Two semiconductors contain randomly placed donors and acceptors in almost equal numbers. $N$ is the total impurity density; $n$ is the small density of electrons left over after the acceptors are filled. You need two points, a distance $R$ apart, whose electron energies differ as little as possible in the rms sense.

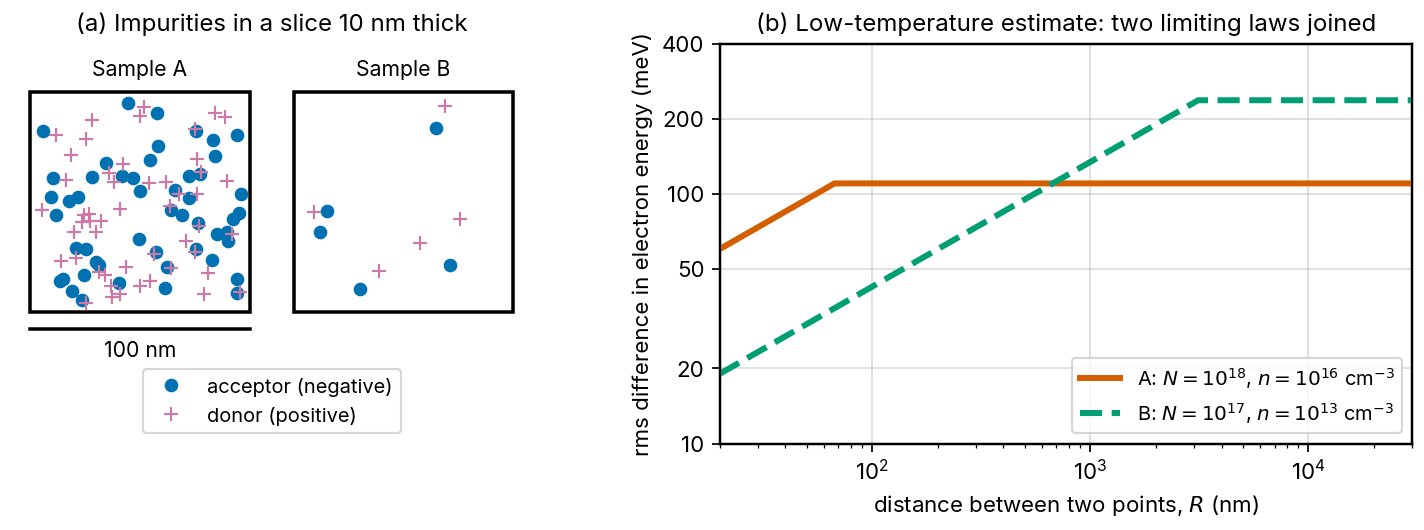

**Exercise.** Which sample suits $R=200$ nm, and which suits $R=5$ µm? Before screening sets in, the rms difference grows as $\sqrt{NR}$. Use this, the legend and the bend in A's curve to predict where the choice changes, then check your prediction in panel (b).

**Solution.** At 200 nm the dashed curve is lower, so choose B. At 5 µm the solid curve is lower, so choose A.

A bends at about 70 nm. B has one tenth of A's impurities, so its rising line reaches the height of A's plateau when $NR$ is the same, at ten times the distance: about 700 nm. The curves do cross there.

B's sparse impurities make its energy vary gently, but its leftover electrons are sparser still. They can neutralise the random charge only over much larger regions, so B keeps climbing long after A has levelled off.

Both curves are low-temperature estimates that join two limiting laws. The real bends are gradual, so treat 700 nm as a rough changeover.